# Damage parameters from batched Monte Carlo runs: phosphorus into germanium

## Problem

A Monte Carlo simulation of phosphorus implanted into germanium follows the density $n$ of displaced atoms in one depth cell as the dose $D$, the number of ions per unit area, accumulates. The damage is assumed to obey

$$\frac{dn}{dD}=g\left(1-\frac{n}{n_s}\right),\qquad n(0)=0. \tag{1}$$

Here $g>0$ is the number of displacements per ion and per unit depth in the undamaged target, and $n_s>0$ is the saturation density. Both are constant in the cell, and no damage anneals. The reduced dose is $z=gD/n_s$. The values of $g$ and $n_s$ are not disclosed. They are parameters of this model, and the values inferred below are the model's, not measured properties of germanium.

The simulation divides the dose into $K$ equal batches. Each batch generates a random density of displacements with mean $gD/K$, independently of the earlier batches. This density is multiplied by the factor $1-n/n_s$, frozen at its value at the start of the batch, and is added to the damage when the batch ends.

Five runs with the same total dose $D$ = 8 × 10¹³ cm⁻² and different $K$ report the final damage densities $y_K$ below. The values were made for this exercise and are rounded to two decimals.

| $K$ | 1 | 2 | 4 | 8 | 16 |
|---|---|---|---|---|---|
| $y_K$ (nm⁻³) | 12.01 | 10.50 | 9.92 | 9.68 | 9.57 |

Each value carries an error $\delta y_K$ of zero mean and standard deviation $\sigma$ = 0.01 nm⁻³, which covers sampling noise and rounding. The errors of different runs are independent, and the dose is free of error.

1. Find the mean damage $n_K$ after $K$ batches. Show that for $K>z$ it exceeds the solution $n_\infty$ of (1), and expand the excess through order $1/K^2$.
2. Infer $g$, $z$ and $n_s$ from the runs with $K=1$ and $K=2$. Give their standard deviations and the correlation of $g$ with $n_s$.
3. Infer $n_\infty$ and the coefficient of the first-order batching error, with their standard deviations. Test the model against the other three runs.
4. Infer $z$ from a pair of runs, one with $K$ batches and one with twice as many, using the first-order error law in place of the full formula. Examine uniqueness, noise and truncation error.
5. Find the smallest $K$ for which the batching error is below 1 % of $n_\infty$.

**Conventions.** Data errors are propagated to first order. If an inferred quantity $f$ changes by $\delta f=\sum_K c_K\,\delta y_K$, the independence of the errors gives

$$\sigma_f=\sigma\Big(\sum_K c_K^2\Big)^{1/2}. \tag{2}$$

The coefficients are evaluated at the inferred parameters, and the sign ± introduces one standard deviation.

## Solution

### 1. The forward problem

Separating the variables in (1) gives $-\ln(1-n/n_s)=gD/n_s$, so the damage under continuous updating is

$$n_\infty=n_s\left(1-e^{-z}\right).$$

Let $m_k$ be the mean damage after $k$ of the $K$ batches, with $m_0=0$. The displacement density of the next batch is independent of the frozen factor, so the mean of their product is the product of their means:

$$m_{k+1}=m_k+\frac{gD}{K}\left(1-\frac{m_k}{n_s}\right).$$

This is the explicit Euler step for (1) with step size $D/K$. Dividing by $n_s$ and subtracting from 1 turns it into

$$1-\frac{m_{k+1}}{n_s}=\left(1-\frac zK\right)\left(1-\frac{m_k}{n_s}\right).$$

Every batch multiplies the undamaged fraction by the same factor, and after $K$ batches

$$n_K=n_s\left[1-\left(1-\frac zK\right)^{K}\right]. \tag{3}$$

For $K>z$ the series of the logarithm converges, and

$$K\ln\left(1-\frac zK\right)=-z-S,\qquad S=\sum_{j=2}^{\infty}\frac{z^j}{jK^{j-1}}=\frac{z^2}{2K}+\frac{z^3}{3K^2}+\dots$$

Subtracting $n_\infty$ from (3) then gives

$$n_K-n_\infty=n_s e^{-z}\left(1-e^{-S}\right).$$

Each term of $S$ is positive and decreases with $K$. Hence $n_K$ lies above $n_\infty$ and falls monotonically towards it as $K$ grows. The sign follows from the freezing: the factor $1-n/n_s$ decreases with dose, and each batch uses its initial value throughout.

Inserting $1-e^{-S}=S-S^2/2+\dots$ and collecting powers of $1/K$ at fixed $z$ yields

$$n_K=n_\infty+\frac BK+\frac{C}{K^2}+O(K^{-3}), \tag{4}$$

$$B=\frac12\,n_s z^2e^{-z},\qquad C=n_se^{-z}\left(\frac{z^3}{3}-\frac{z^4}{8}\right). \tag{5}$$

**To leading order the batched damage exceeds the continuous one by $\tfrac12\,n_sz^2e^{-z}/K$.**

The same series supplies a bound for finite $K$. Replacing each $1/j$ by $1/2$ leaves a geometric series, so $S<z^2/[2(K-z)]$. Together with $1-e^{-S}<S$ this gives

$$0<n_K-n_\infty<\frac{B}{K-z}\qquad (K>z). \tag{6}$$

### 2. The parameters from the two coarsest runs

For $K=1$ and $K=2$, formula (3) reads

$$n_1=n_sz=gD,\qquad n_2=gD\left(1-\frac z4\right).$$

The single batch sees an undamaged target, so it determines $g$ and contains no information on $n_s$. The second run adds that information through the difference $n_1-n_2=n_sz^2/4$. Setting $n_1=y_1$ and $n_2=y_2$ and solving gives

$$g=\frac{y_1}{D},\qquad z=4\left(1-\frac{y_2}{y_1}\right),\qquad n_s=\frac{y_1^2}{4(y_1-y_2)}. \tag{7}$$

For $y_1>y_2>0$ this solution is unique and has positive parameters. No expansion in $1/K$ has entered it.

To propagate the errors, differentiate (7) and eliminate $y_2$ through $y_2=y_1(1-z/4)$:

$$\delta g=\frac{\delta y_1}{D},\qquad \delta z=\frac{(4-z)\,\delta y_1-4\,\delta y_2}{y_1},$$

$$\delta n_s=\frac{-2(2-z)\,\delta y_1+4\,\delta y_2}{z^2}. \tag{8}$$

Rule (2) then gives

$$\sigma_g=\frac{\sigma}{D},\qquad \sigma_z=\frac{\sigma}{y_1}\sqrt{(4-z)^2+16},\qquad \sigma_{n_s}=\frac{2\sigma}{z^2}\sqrt{(2-z)^2+4}.$$

With the data, the inferred parameters are

- **$g$ = 15.01 ± 0.01 nm⁻¹ per ion,**
- **$z$ = 0.503 ± 0.004,**
- **$n_s$ = 23.9 ± 0.2 nm⁻³**, or 2.39 × 10²² cm⁻³.

The reduced dose agrees with $z=1/2$ within one standard deviation. Since $z<1$, the condition $K>z$ of part 1 holds for all five runs.

The relative error of $g$ is 0.083 %, and that of $n_s$ is 0.83 %. Using $n_s=y_1/z$, their ratio is

$$\frac{\sigma_{n_s}/n_s}{\sigma_g/g}=\frac2z\sqrt{(2-z)^2+4},$$

which equals 9.94 here and grows as $4\sqrt2/z$ for small $z$. The amplification arises because $n_s$ is obtained from the difference $y_1-y_2$, which is the fraction $z/4$ of $y_1$.

The estimates of $g$ and $n_s$ share the error $\delta y_1$. By (8) their covariance is $-2(2-z)\sigma^2/(z^2D)$, and division by $\sigma_g\sigma_{n_s}$ gives the correlation coefficient

$$r=-\frac{2-z}{\sqrt{(2-z)^2+4}}.$$

Its value is **$r$ = −0.60**. A reading $y_1$ that is too high raises $g$ and widens the gap $y_1-y_2$, which the inversion interprets as a lower saturation density.

### 3. The converged damage and the test of the model

Because $g$ and $n_s$ are correlated, their errors are traced back to the independent errors $\delta y_1$ and $\delta y_2$ before (2) is applied. Regard (3) as a function of $gD$ and $n_s$, with $z=gD/n_s$. Its partial derivatives are

$$u_K=\frac{\partial n_K}{\partial (gD)}=\left(1-\frac zK\right)^{K-1},$$

$$w_K=\frac{\partial n_K}{\partial n_s}=1-\left(1-\frac zK\right)^{K}-z\left(1-\frac zK\right)^{K-1}.$$

With $\delta(gD)=\delta y_1$ and (8), a predicted value changes by

$$\delta n_K=c_{K1}\,\delta y_1+c_{K2}\,\delta y_2,\qquad c_{K1}=u_K-\frac{2(2-z)}{z^2}\,w_K,\qquad c_{K2}=\frac{4w_K}{z^2}. \tag{9}$$

**Converged damage.** For $K\to\infty$ the derivatives become $u_\infty=e^{-z}$ and $w_\infty=1-(1+z)e^{-z}$. The coefficients in (9) are then $c_{\infty1}$ = −0.474 and $c_{\infty2}$ = 1.44, and the result is

**$n_\infty$ = 9.439 ± 0.015 nm⁻³.**

The standard deviation of $n_\infty$ is 1.52 times $\sigma$, whereas that of $n_s$ is 19.8 times $\sigma$. The difference comes from the weight $w_\infty$. For small $z$ it behaves as $z^2/2$ and cancels the factor $1/z^2$ in (8), so that $c_{\infty1}\to-1$ and $c_{\infty2}\to2$. The error of the converged damage therefore stays finite as $z\to0$, while the error of the saturation density diverges.

**Coefficient of the first-order error.** Write (5) as $B=\tfrac12\,y_1ze^{-z}$. Its differential is $\delta B=\tfrac12e^{-z}[z\,\delta y_1+y_1(1-z)\,\delta z]$. Inserting $\delta z$ from part 2 and using $z+(1-z)(4-z)=(2-z)^2$ gives

$$\delta B=\tfrac12e^{-z}\left[(2-z)^2\,\delta y_1-4(1-z)\,\delta y_2\right].$$

Hence **$B$ = 1.826 ± 0.009 nm⁻³**. The second-order coefficient at the inferred parameters is $C$ = 0.497 nm⁻³.

**Test against the remaining runs.** The runs with $K=4$, 8 and 16 were not used in (7), so their errors are independent of the predictions. The residual $y_K-n_K$ therefore has the standard deviation $\sigma\,(1+c_{K1}^2+c_{K2}^2)^{1/2}$. All densities in the table are in nm⁻³.

| $K$ | reported $y_K$ | predicted $n_K$ | residual | standard deviation of the residual |
|---|---|---|---|---|
| 4 | 9.92 | 9.929 | -0.009 | 0.016 |
| 8 | 9.68 | 9.675 | 0.005 | 0.017 |
| 16 | 9.57 | 9.555 | 0.015 | 0.018 |

Each residual is smaller than its standard deviation, so the three runs are consistent with the model and the parameters of part 2.

**Size of the batching error.** The next table compares the full excess from (3) with its leading term, both at the inferred parameters.

| $K$ | $n_K-n_\infty$ (nm⁻³) | $B/K$ (nm⁻³) | ratio |
|---|---|---|---|
| 1 | 2.571 | 1.826 | 1.408 |
| 2 | 1.061 | 0.913 | 1.162 |
| 4 | 0.490 | 0.457 | 1.074 |
| 8 | 0.236 | 0.228 | 1.035 |
| 16 | 0.116 | 0.114 | 1.017 |

By (4) the ratio approaches 1 as $1+C/(BK)$, where $C/B=z(8-3z)/12$ = 0.272. The finest run still has a batching error of 11.6 times $\sigma$. This is a shift of the mean, so averaging repeated runs at the same $K$ does not reduce it.

The full result (3) bends upward from the straight line $n_\infty+B/K$ as the batches become coarser, and the term $C/K^2$ accounts for most of the gap. The figure shows the final damage against $1/K$, with $K$ treated as continuous, at the inferred $z$ = 0.503 and $n_s$ = 23.9 nm⁻³. The runs with $K=1$ and $K=2$ fix the full curve, and the other three follow it without adjustment as it descends towards $n_\infty$.

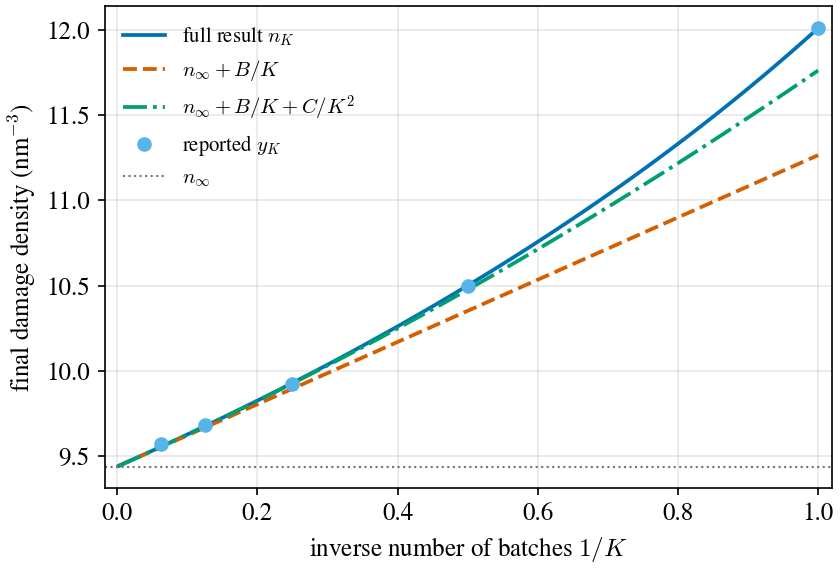

### 4. Inversion with the first-order law

Truncating (4) after its first-order term makes the damage a straight line in $1/K$. The line through the run with $K$ batches and the run with twice as many has the intercept and slope

$$a_K=2y_{2K}-y_K,\qquad b_K=2\,(y_K-y_{2K})\,K. \tag{10}$$

The intercept is the Richardson extrapolation and estimates $n_\infty$, and the slope estimates $B$. The saturation density cancels from the ratio

$$\frac{B}{n_\infty}=h(z),\qquad h(z)=\frac{z^2}{2(e^z-1)}.$$

An estimate $\hat z_K$ of the reduced dose is thus a root of

$$h(\hat z_K)=\rho_K,\qquad \rho_K=\frac{b_K}{a_K}. \tag{11}$$

The other parameters follow from $n_s=a_K/(1-e^{-\hat z_K})$ and $gD=n_s\hat z_K$.

**Uniqueness.** The function $h$ is positive for $z>0$ and tends to zero both as $z\to0$ and as $z\to\infty$. Its derivative is

$$h'(z)=h(z)\left(\frac2z-\frac{1}{1-e^{-z}}\right),$$

which has the sign of $2(1-e^{-z})-z$. This expression is concave, starts from zero with slope 1 and tends to $-\infty$, so it has a single positive zero $z_*$. Numerically $z_*$ = 1.594, where $h$ reaches its maximum $h_*=z_*(2-z_*)/2$ = 0.324. Equation (11) therefore has two roots for $0<\rho_K<h_*$ and none for $\rho_K>h_*$.

The pair $(8,16)$ gives $\rho_8$ = 0.186, with the roots 0.477 and 3.55. Both satisfy $z<8$, and both reproduce the two readings within the first-order law. The upper root implies $gD$ = 34.6 nm⁻³, more than twice the reading $y_1$, which measures $gD$ directly. The single-batch run thus excludes it, and the lower root is taken from here on.

**Noise.** Applying (2) to (10) gives

$$\sigma_a=\sqrt5\,\sigma,\qquad \sigma_b=2\sqrt2\,\sigma K.$$

The noise of the intercept is independent of $K$, while that of the slope grows in proportion to $K$. Both contain the same two readings, so their ratio is differentiated as a whole:

$$\delta\rho_K=\frac{\delta b_K-\rho_K\,\delta a_K}{a_K}=\frac{2}{a_K}\left[\left(K+\frac{\rho_K}{2}\right)\delta y_K-(K+\rho_K)\,\delta y_{2K}\right].$$

Since $\delta\hat z_K=\delta\rho_K/h'(\hat z_K)$, it follows that

$$\sigma_{\hat z}=\frac{2\sigma\sqrt{(K+\rho_K/2)^2+(K+\rho_K)^2}}{a_K\,|h'(\hat z_K)|}. \tag{12}$$

**Truncation error.** Inserting the expansion (4) into (10) in place of the readings gives

$$a_K=n_\infty-\frac{C}{2K^2}+O(K^{-3}),\qquad b_K=B+\frac{3C}{2K}+O(K^{-2}). \tag{13}$$

The intercept is biased at second order and the slope at first order. The leading shift of $\rho_K$ is therefore $3C/(2n_\infty K)$, and that of the reduced dose is

$$\hat z_K-z\simeq\frac{3C}{2K\,n_\infty h'(z)}.$$

At the parameters of part 2 this is 0.282 divided by $K$. The full truncation error is obtained by applying (10) and (11) to the noise-free values $n_K$ from (3), which gives the last column below.

| pair | $a_K$ (nm⁻³) | $b_K$ (nm⁻³) | $\hat z_K$ from the data | $\hat z_K$ from noise-free values |
|---|---|---|---|---|
| (2, 4) | 9.34 ± 0.02 | 2.32 ± 0.06 | 0.73 ± 0.03 | 0.712 |
| (4, 8) | 9.44 ± 0.02 | 1.92 ± 0.11 | 0.54 ± 0.05 | 0.587 |
| (8, 16) | 9.46 ± 0.02 | 1.76 ± 0.23 | 0.48 ± 0.08 | 0.541 |

In each row the estimate from the data lies within two standard deviations of its noise-free counterpart. The pair $(2,4)$ has the smallest noise, yet it misses the value $z$ = 0.503 of part 2 by more than five of its own standard deviations, because (12) does not include the truncation error. The pair $(8,16)$ agrees with that value within one standard deviation, but this standard deviation is 19 times the one found in part 2.

**Best pair.** Keeping the leading bias in (13) and adding the variance, the mean square error of $b_K$ as an estimate of $B$ is

$$E_K^2=\frac{9C^2}{4K^2}+8\sigma^2K^2.$$

Treating $K$ as continuous and setting the derivative to zero gives

$$K_{\rm opt}=\left(\frac{9C^2}{32\sigma^2}\right)^{1/4},\qquad E_{\min}^2=6\sqrt2\,C\sigma.$$

Here $K_{\rm opt}$ = 5.1 and $E_{\min}$ = 0.21 nm⁻³, which is 11 % of $B$. The three available pairs have $E_2$ = 0.38, $E_4$ = 0.22 and $E_8$ = 0.24 nm⁻³. **The pair $(4,8)$ gives the best slope of the three and yields $\hat z$ = 0.54 ± 0.05**, with a truncation error of 0.08 that is not included in the standard deviation. The inversion (7) has no truncation error and determined $B$ to 0.50 %.

### 5. The number of batches required

Dividing (4) and (6) by $n_\infty$ gives the leading term and a bound for the relative excess:

$$\frac{n_K-n_\infty}{n_\infty}=\frac{h(z)}{K}+O(K^{-2}),\qquad \frac{n_K-n_\infty}{n_\infty}<\frac{h(z)}{K-z}.$$

The parameters $g$ and $n_s$ enter both expressions through $z$ alone, and the inferred $z$ gives $h(z)$ = 0.194. For the tolerance $\varepsilon$ = 1 %, the leading term suggests $K\approx h/\varepsilon$ = 19.35. The bound shows that

$$K\ge z+\frac{h(z)}{\varepsilon}$$

is sufficient. Its right side is 19.85, so 20 batches meet the tolerance.

The full formula (3) gives a relative excess of 0.981 % for 20 batches and 1.033 % for 19 batches. The second value is above the tolerance. Because $n_K$ decreases monotonically with $K$, every smaller number of batches fails as well.

To leading order in $1/K$, the data errors give the relative excess a standard deviation $h'(z)\,\sigma_z/K$, which is 0.006 percentage points for 20 batches. The excess lies more than two such standard deviations below the tolerance. **The smallest sufficient number of batches is $K$ = 20.**